# How many holes sit at this silicon surface?

Take n-type silicon at 300 K with $N_D=10^{16}\ \mathrm{cm^{-3}}$ donors and a fixed negative surface charge, chosen to bend the bands upward by 0.50 eV. In equilibrium the Fermi level $E_F$ is flat. The conduction edge $E_c$ and the intrinsic level $E_i$ both follow the electrostatic energy of an electron, so they keep a constant separation.

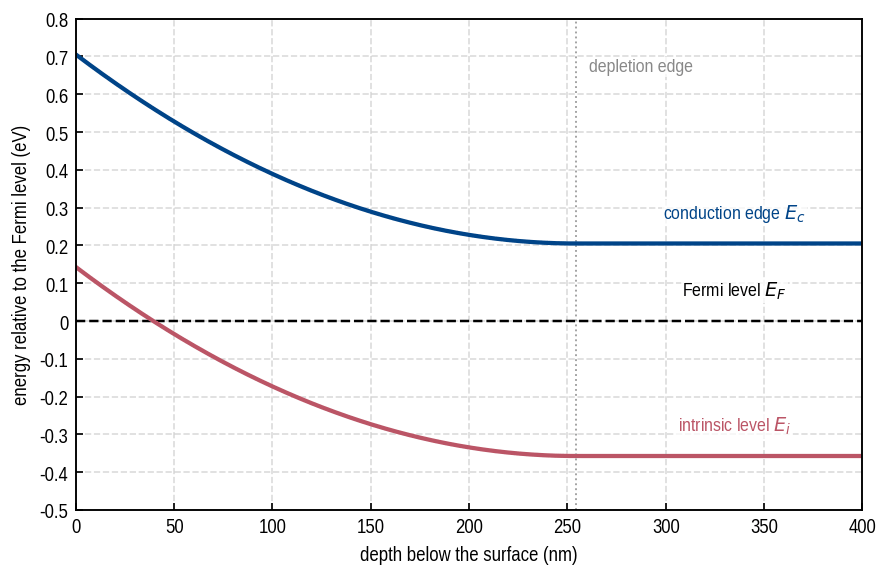

## Curvature counts charge

To the right of the dotted line, electrons neutralise the donors and the bands are flat. To its left, the abrupt-depletion model removes the electrons and leaves a uniform positive charge. Poisson's equation then fixes the curvature,

$$\frac{d^2E_c}{dx^2}=\frac{e^2N_D}{\varepsilon_s},$$

with $x$ the depth and $\varepsilon_s$ the permittivity of silicon. Constant curvature and zero slope at the depletion edge give a parabola.

Follow the salmon curve through the dashed line. At that depth electrons and holes are equally dense, and nearer the surface holes outnumber electrons. Yet the curvature does not change there, because both densities are only $n_i=10^{10}\ \mathrm{cm^{-3}}$, a millionth of $N_D$. The carrier type has reversed while the donors still supply practically all the space charge.

For the surface hole density to equal $N_D$, the salmon curve would have to start as far above the dashed line as it lies below it in the bulk. It starts at less than half that height.

## From the left axis to a hole count

Let $u$ be the height of the salmon curve at zero depth. The hole density there is

$$p_s=n_i\,e^{u/kT},\qquad kT=25.85\ \mathrm{meV}.$$

Your reading of $u$ should give a few times $10^{12}\ \mathrm{cm^{-3}}$; an error of 0.01 eV changes the result by a factor of about 1.5.

The thickness of the hole layer follows from the surface slope. The tangent to a parabola at the surface reaches the bulk level at half the depletion depth, here about 127 nm. The slope is therefore

$$\frac{0.50\ \mathrm{eV}}{127\ \mathrm{nm}}\approx3.9\ \mathrm{meV/nm}.$$

The hole density falls by a factor $e$ when $E_i$ drops by $kT$, which takes

$$\ell\approx\frac{25.85}{3.9}\ \mathrm{nm}\approx6.6\ \mathrm{nm}.$$

Over so short a distance the band is nearly straight, so the holes per area are $p_s\ell$, of order $10^6\ \mathrm{cm^{-2}}$. The depleted donors number $N_Dw\approx2.5\times10^{11}\ \mathrm{cm^{-2}}$, where $w$ is the depth of the dotted line. There is less than one hole per hundred thousand ionised donors.

The real electron distribution has a thermal tail that rounds off the depletion edge. At the same bending this lowers the surface slope by under 3%, far less than the uncertainty that enters through $u$.